## The model and its wall condition

**Student:** Fluorine atoms diffuse through argon at 5 Torr in an alumina tube of radius 2 cm and are lost at the wall. Their lifetime is supposed to be a diffusion time plus a surface time. But a lifetime comes from an eigenvalue problem. Why should it split into a sum?

**Lecturer:** We will derive the sum twice, from the radial modes and from a variational principle. Both derivations start from one model. The atoms, of mass $M$ and number density $n(r,t)$, are dilute in a carrier gas at rest, at uniform pressure and temperature $T$. The tube has radius $R$ and is infinitely long, and $n$ depends on neither angle nor axial position. No atoms are created or destroyed in the gas. With a constant diffusion coefficient $D$, the outward flux is $\Gamma=-D\,\partial n/\partial r$, and conservation of atoms gives

$$\frac{\partial n}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right).\tag{1}$$

The wall removes an atom with a fixed probability $\gamma$ per impact, $0<\gamma\le1$, and returns the others. The wall-loss time $\tau$ is the time in which the slowest mode falls by a factor $e$. Averages over the cross-section are written $\langle f\rangle=(2/R^2)\int_0^R f\,r\,dr$.

**Student:** Then the wall should take $\gamma nv/4$ atoms per unit area and time, where $v=\sqrt{8k_BT/\pi M}$ is the mean speed.

**Lecturer:** The impact rate $nv/4$ belongs to a Maxwellian at rest, which carries no net flux. We adopt a closure: at the wall, the distribution of the radial velocity $w$ is a Maxwellian with a term linear in $w$ that carries the flux $\Gamma$,

$$P(w)=\left(n+\frac{Mw\,\Gamma}{k_BT}\right)\sqrt{\frac{M}{2\pi k_BT}}\;e^{-Mw^2/2k_BT}.$$

Integrating $|w|P$ over positive and over negative $w$ gives the fluxes toward and away from the wall, $\Gamma_\pm=nv/4\pm\Gamma/2$. The net flux is the part of the incident flux that is removed, so $\Gamma=\gamma(nv/4+\Gamma/2)$. Solving for $\Gamma$ gives

$$-D\frac{\partial n}{\partial r}=kn\quad\text{at }r=R,\qquad k=\frac{\gamma v}{2(2-\gamma)}.\tag{2}$$

If the density were flat, the $\pi R^2n$ atoms in a unit length would leave at the rate $2\pi Rkn$. The ratio defines the surface time $\tau_s$, and the Biot number compares it with the diffusion scale $R^2/D$:

$$\tau_s=\frac{R}{2k}=\frac{R(2-\gamma)}{\gamma v},\qquad \mathrm{Bi}=\frac{kR}{D}=\frac{R^2}{2D\tau_s}.\tag{3}$$

Weak loss means $\mathrm{Bi}\ll1$ and strong loss means $\mathrm{Bi}\gg1$.

## First derivation: the lowest radial mode

**Student:** The density cannot be flat, because a flux needs a gradient.

**Lecturer:** So we solve for its shape. Put $n=\varphi(r)e^{-t/\tau}$ into Eq. (1):

$$\varphi''+\frac{\varphi'}{r}+\frac{x^2}{R^2}\varphi=0,\qquad x^2=\frac{R^2}{D\tau}.$$

This is Bessel's equation of order zero, and the solution that is finite on the axis is $J_0(xr/R)$. Since $J_0'=-J_1$, the wall condition (2) becomes

$$xJ_1(x)=\mathrm{Bi}\,J_0(x).\tag{4}$$

Let $j$ be the first zero of $J_0$, equal to 2.4048. On $0<x<j$ the function $xJ_1/J_0$ has the positive derivative $x(J_0^2+J_1^2)/J_0^2$ and rises from zero to infinity. Equation (4) therefore has one root in this interval, and that is its smallest positive root.

By the Sturm–Liouville theorem the modes form a complete orthogonal set, with positive decay rates for $k>0$. The lowest mode is positive throughout the tube, so any initial population of atoms has a positive component along it. That component outlasts the others, and $\tau=R^2/(Dx^2)$.

**Student:** That is a transcendental equation. I see no sum in it.

**Lecturer:** Take the recurrence $J_0+J_2=2J_1/x$ and divide by $2xJ_1$:

$$\frac1{x^2}=\frac{J_0}{2xJ_1}+\frac{J_2}{2xJ_1}.$$

By Eq. (4) the first term on the right is $1/(2\,\mathrm{Bi})$. Multiplying by $R^2/D$ gives

$$\tau=\tau_s+c(x)\frac{R^2}{D},\qquad c(x)=\frac{J_2(x)}{2xJ_1(x)}.\tag{5}$$

Define a resistance as a density difference divided by the flux at the wall. The balance of atoms in the mode is $\pi R^2\langle n\rangle/\tau=2\pi R\,\Gamma(R)$, so

$$\frac{\langle n\rangle}{\Gamma(R)}=\frac{2\tau}{R}=\frac1k+\frac{2cR}{D}.$$

The surface resistance $1/k$ belongs to the step from $n(R)$ to zero. The diffusion resistance $2cR/D$ belongs to the step from $\langle n\rangle$ to $n(R)$.

**Student:** Any time can be written as $\tau_s$ plus a remainder. Your $c$ depends on $x$, and so on the wall. You have separated nothing yet.

**Lecturer:** The separation lies in the narrow range of $c$. Let $b_i$ be the positive zeros of $J_1$. The first is 3.832, which exceeds $j$. Take the logarithmic derivative of the product formula $J_1=(x/2)\prod_i(1-x^2/b_i^2)$ and use $J_1'=J_1/x-J_2$. The result is

$$c(x)=\sum_{i=1}^{\infty}\frac1{b_i^2-x^2}.\tag{6}$$

Each term increases on $0<x<j$, so $c$ increases with $\mathrm{Bi}$ and lies between its two end values.

At $x=j$ the recurrence gives $J_2=2J_1/j$, so $c=1/j^2$. For small $x$, the series $J_1=x/2-x^3/16+\dots$ and $J_2=x^2/8-x^4/96+\dots$ give

$$c=\frac18+\frac{x^2}{192}+O(x^4).$$

For every positive Biot number, then,

$$\tau_s+\frac{R^2}{8D}<\tau<\tau_{\rm add},\qquad \tau_{\rm add}=\frac{R^2}{j^2D}+\frac{R(2-\gamma)}{\gamma v},\tag{7}$$

where $j^2$ equals 5.78. The additive formula is $\tau\approx\tau_{\rm add}$, and it is an upper bound.

**Student:** Its diffusion term came from $x=j$, where the density vanishes at the wall. For weak loss that is the wrong end of the interval.

**Lecturer:** For weak loss Eq. (4) gives $x^2=2\,\mathrm{Bi}+O(\mathrm{Bi}^2)$, and Eq. (5) becomes

$$\tau=\frac{R(2-\gamma)}{\gamma v}+\frac{R^2}{8D}\left[1+\frac{\mathrm{Bi}}{12}+O(\mathrm{Bi}^2)\right].\tag{8}$$

The diffusion term in that limit is $R^2/(8D)$. The additive formula overstates it by the factor $8/j^2$, which is 1.38.

**Student:** Then why should I trust $\tau_{\rm add}$?

**Lecturer:** Because that term becomes a vanishing fraction of $\tau$ in the same limit. The relative excess is

$$\frac{\tau_{\rm add}-\tau}{\tau}=\frac{x^2}{j^2}-x^2c(x),$$

and it vanishes at both $x=0$ and $x=j$. Each term $x^2/(b_i^2-x^2)$ of $x^2c$ is convex as a function of $x^2$, so the excess is concave in $x^2$ and has a single maximum. Locating it numerically gives 8.64 percent, at a Biot number of 3.1. Within the model, that is the largest error of the additive formula.

## Second derivation: a variational principle

**Student:** The sum still looks like an accident of a Bessel recurrence. Can you get it without solving for the mode?

**Lecturer:** Multiply Eq. (1) by $n$, average over the cross-section, integrate by parts and insert Eq. (2). This gives

$$\frac12\frac{d\langle n^2\rangle}{dt}=-Q[n],\qquad Q=Q_d+Q_s,$$

$$Q_d[f]=D\langle f'^2\rangle,\qquad Q_s[f]=\frac{f(R)^2}{\tau_s}.$$

One part of $Q$ belongs to the gas and the other to the wall. A mode with decay time $\tau$ satisfies $\langle\varphi^2\rangle=\tau Q[\varphi]$. The diffusion operator with condition (2) is self-adjoint under our average, so Rayleigh's principle applies:

$$\tau=\max_f\frac{\langle f^2\rangle}{Q_d[f]+Q_s[f]},\tag{9}$$

where $f$ runs over the nonzero real radial functions with finite $Q$.

**Student:** You have not required $f$ to obey the wall condition.

**Lecturer:** The maximiser obeys it by itself. Varying $Q-\langle f^2\rangle/\tau$ produces the boundary term $(4/R)\,[Df'(R)+kf(R)]\,\delta f(R)$. Since $\delta f(R)$ is free, the bracket must vanish, which is Eq. (2).

Now define a time that contains no property of the wall, by restricting the competition to functions that vanish there:

$$\tau_d=\max_{u(R)=0}\frac{\langle u^2\rangle}{Q_d[u]}=\frac{R^2}{\Lambda D}.$$

Rescaling $r$ by $R$ shows that $\Lambda$ is a pure number.

Split any $f$ into its wall value and a remainder, $f=f(R)+u$. Then $u(R)=0$ and $u'=f'$, so $\langle u^2\rangle\le\tau_dQ_d$, while $f(R)^2=\tau_sQ_s$. The triangle inequality, followed by the Cauchy–Schwarz inequality for two-component vectors, gives

$$\sqrt{\langle f^2\rangle}\le\sqrt{\tau_sQ_s}+\sqrt{\tau_dQ_d}\le\sqrt{\tau_s+\tau_d}\,\sqrt{Q_s+Q_d}.$$

This holds for every $f$, so the quotient in Eq. (9) cannot exceed $\tau_s+\tau_d$. The functions that vanish at the wall also compete in Eq. (9), so its maximum is at least $\tau_d$. Hence

$$\tau_d\le\tau\le\tau_d+\tau_s.\tag{10}$$

The upper bound is the additive formula, and for strong loss the two bounds close on $\tau_d$.

**Student:** With an unknown constant in it. If you borrow $\Lambda$ from the first derivation, the two are not independent.

**Lecturer:** We compute it by the Ritz method. Put $q=1-r^2/R^2$, so that the average becomes $\int_0^1dq$ and $f'^2=4(1-q)(df/dq)^2/R^2$. For $f=\sum_{i=0}^Na_iq^i$,

$$\langle f^2\rangle=\sum_{i,l}S_{il}a_ia_l,\qquad Q=\frac{D}{R^2}\sum_{i,l}K_{il}a_ia_l,$$

$$S_{il}=\frac1{i+l+1},\qquad K_{il}=\frac{4il}{(i+l-1)(i+l)}\quad(i,l\ge1).$$

The wall supplies $K_{00}=2\,\mathrm{Bi}$, and the other entries with an index zero vanish. The smallest root $\lambda$ of $\det(K-\lambda S)=0$ approaches $R^2/(D\tau)$ from above as $N$ grows, because polynomials in $q$ are dense among the admissible functions.

Setting $a_0=0$ makes $f$ vanish at the wall, and the root then approaches $\Lambda$. For $N=1$ it is $2/(1/3)=6$. For $N=2$ it is 5.78413, and for $N=3$ it is 5.78319. The first derivation gave 5.78319 for $j^2$.

**Student:** And where is the $1/8$? Nothing in Eq. (10) contains it.

**Lecturer:** Write $\tau_p=R^2/(8D)$ and try the parabola

$$f_p=\tau_s+\frac{R^2-r^2}{4D}.$$

It satisfies Eq. (2) and $(D/r)(rf_p')'=-1$, so it is the steady density that a uniform source of unit strength would maintain. With $\langle r^2\rangle=R^2/2$ and $\langle r^4\rangle=R^4/3$ we find

$$\langle f_p\rangle=Q[f_p]=\tau_s+\tau_p,\qquad \langle f_p^2\rangle=(\tau_s+\tau_p)^2+\frac{\tau_p^2}{3}.$$

The first relation says that the steady inventory divided by the supply rate is $\tau_s+\tau_p$ at any Biot number. Inserting $f_p$ into Eq. (9) gives

$$\tau\ge\tau_s+\tau_p+\frac{\tau_p^2}{3(\tau_s+\tau_p)}.\tag{11}$$

For weak loss the last term tends to $\tau_p\,\mathrm{Bi}/12$, the correction found in Eq. (8).

**Student:** A trial function gives a lower bound. The true diffusion term could still lie anywhere between $\tau_p$ and $\tau_d$.

**Lecturer:** Then we close the gap from above. Integration by parts gives $\langle f\rangle=f(R)-\langle rf'\rangle/2$ for any admissible $f$. By Cauchy–Schwarz, $\langle rf'\rangle^2/4\le(R^2/8)\langle f'^2\rangle=\tau_pQ_d$, so

$$|\langle f\rangle|\le\sqrt{\tau_sQ_s}+\sqrt{\tau_pQ_d}.\tag{12}$$

Now let $f$ be the maximiser, for which $\langle f^2\rangle=\tau(Q_s+Q_d)$. The mean square deviation of a function from a constant is smallest when the constant is its mean. Therefore $\langle f^2\rangle-\langle f\rangle^2\le\langle u^2\rangle\le\tau_dQ_d$, and

$$\langle f\rangle^2\ge W,\qquad W=\tau Q_s+(\tau-\tau_d)Q_d.$$

Suppose $\tau_s>\tau_d$. Then $\tau>\tau_d$ by Eq. (11), and both weights in $W$ are positive. Cauchy–Schwarz with these weights turns Eq. (12) into

$$\langle f\rangle^2\le\left(\frac{\tau_s}{\tau}+\frac{\tau_p}{\tau-\tau_d}\right)W.$$

The bracket must thus be at least one, which rearranges to $\tau-\tau_s\le\tau_p/(1-\tau_d/\tau)$. Using $\tau>\tau_s$ and Eq. (11),

$$\tau_p\le\tau-\tau_s\le\frac{\tau_p}{1-\tau_d/\tau_s}.\tag{13}$$

Since $\tau_d/\tau_s=2\,\mathrm{Bi}/\Lambda$, the two sides meet as $\mathrm{Bi}\to0$. The weak-loss diffusion term is $R^2/(8D)$, obtained this time without a Bessel function.

The plot below shows the diffusion term $\tau-\tau_s$ in units of $R^2/D$ against the Biot number, with the lower bound from Eq. (11) and the tighter of the upper bounds from Eqs. (10) and (13), taking $\Lambda=j^2$. The exact value from Eq. (4) rises from $1/8$ for weak loss, where the two bounds meet, to $1/j^2$, or 0.173, for strong loss. There it approaches the flat part of the upper bound, which is the additive formula, while the lower bound levels off at $1/6$.

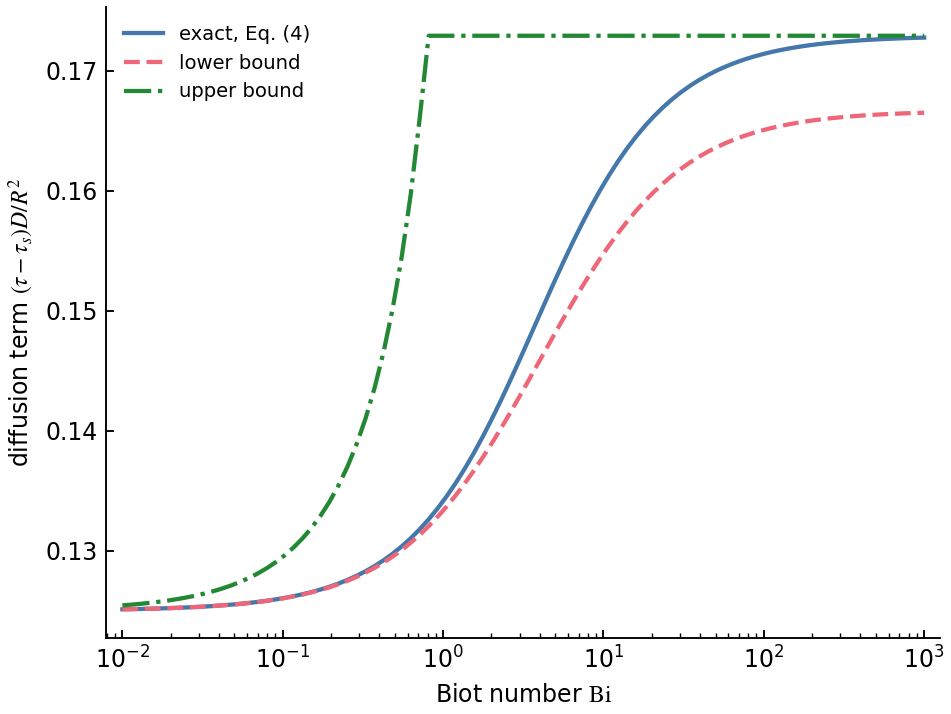

## The two routes in numbers

**Student:** I want to see them agree for my tube.

**Lecturer:** Take a temperature of 300 K and an atomic mass of 19 amu, which give a mean speed of 578 m/s. The pressure enters through $D$, for which we assume the round value 30 cm²/s at 5 Torr. For $\gamma$ we take the assumed values 0.0001, 0.001, 0.01 and 0.1. The results belong to this model gas and model wall, and are not data for argon or alumina.

The two diffusion times are 23.1 ms for $\tau_d$ and 16.7 ms for $\tau_p$. In the table all times are in ms, and the Ritz column uses $N=3$.

| $\gamma$ | $\mathrm{Bi}$ | $\tau_s$ | $\tau_s+\tau_p$ | $\tau$, Eq. (4) | $\tau$, Ritz | $\tau_{\rm add}$ |
|---|---|---|---|---|---|---|
| 0.0001 | 0.0964 | 691.78 | 708.45 | 708.58 | 708.58 | 714.83 |
| 0.001 | 0.964 | 69.15 | 85.81 | 86.99 | 86.99 | 92.20 |
| 0.01 | 9.68 | 6.88 | 23.55 | 28.24 | 28.24 | 29.94 |
| 0.1 | 101 | 0.66 | 17.32 | 23.51 | 23.51 | 23.71 |

The lower bound $\tau_s+\tau_p$ is the closer one in the first two rows, and $\tau_{\rm add}$ is closer in the last two. The two terms of $\tau_{\rm add}$ are equal when $k=j^2D/(2R)$. Inverting Eq. (2) gives $\gamma=4k/(v+2k)$, so in this model they are equal at a loss probability of 0.0030.

## What each route assumes

**Student:** The routes share Eqs. (1) and (2), so their agreement cannot test those equations.

**Lecturer:** Those are the common premises. Equation (1) takes dilute atoms in a uniform gas at rest, with no volume reactions and no dependence on angle or axial position. It also takes Fick's law to hold up to the wall, with a transport length $3D/v$ small compared with $R$. For our parameters that length is 16 μm, a fraction 7.8 × 10⁻⁴ of the radius.

Equation (2) takes a loss probability that is uniform over the wall and independent of density and time. The factor $2-\gamma$ comes from the closure for $P(w)$. After Eq. (3), both derivations use the wall through $k$ alone, so they hold for any positive $k$ with $\tau_s=R/(2k)$.

**Student:** What does the first route need beyond that?

**Lecturer:** It needs the mode in closed form. Constant $D$ and the circular cross-section make the radial equation Bessel's equation. The recurrence then supplies the sum, the product formula supplies the bounds, and completeness of the modes identifies the lowest one with the late decay. From these it yields $\tau$ at every Biot number, the monotonic rise of $c$, and the largest error of the additive formula.

**Student:** And the second?

**Lecturer:** It needs self-adjointness, so that Eq. (9) holds, and a form $Q$ that is a sum of two non-negative parts. It uses axial symmetry in the split $f=f(R)+u$, where the wall value has to be a single number. Its value for $\Lambda$ rests on the convergence of the Ritz sequence.

Equation (10) and the lower bound $\tau_s+\tau_p$ extend to a variable $D$, with the two diffusion times suitably defined. Let the flux be $-D(r)\,\partial n/\partial r$, with $D(r)$ continuous and positive up to the wall. Then $Q_d=\langle Df'^2\rangle$, and the proof of Eq. (10) is unchanged, with $\tau_d$ defined by the same restricted maximum. The trial function $\tau_s+\int_r^R r'\,dr'/[2D(r')]$ has both its mean and its $Q$ equal to $\tau_s+\langle r^2/4D\rangle$. Since $\langle f^2\rangle\ge\langle f\rangle^2$, Eq. (9) gives

$$\tau_s+\left\langle\frac{r^2}{4D(r)}\right\rangle\le\tau\le\tau_s+\tau_d.$$

Both bounds are again a surface time plus a diffusion time, and for constant $D$ the two diffusion times reduce to $R^2/(8D)$ and $R^2/(j^2D)$.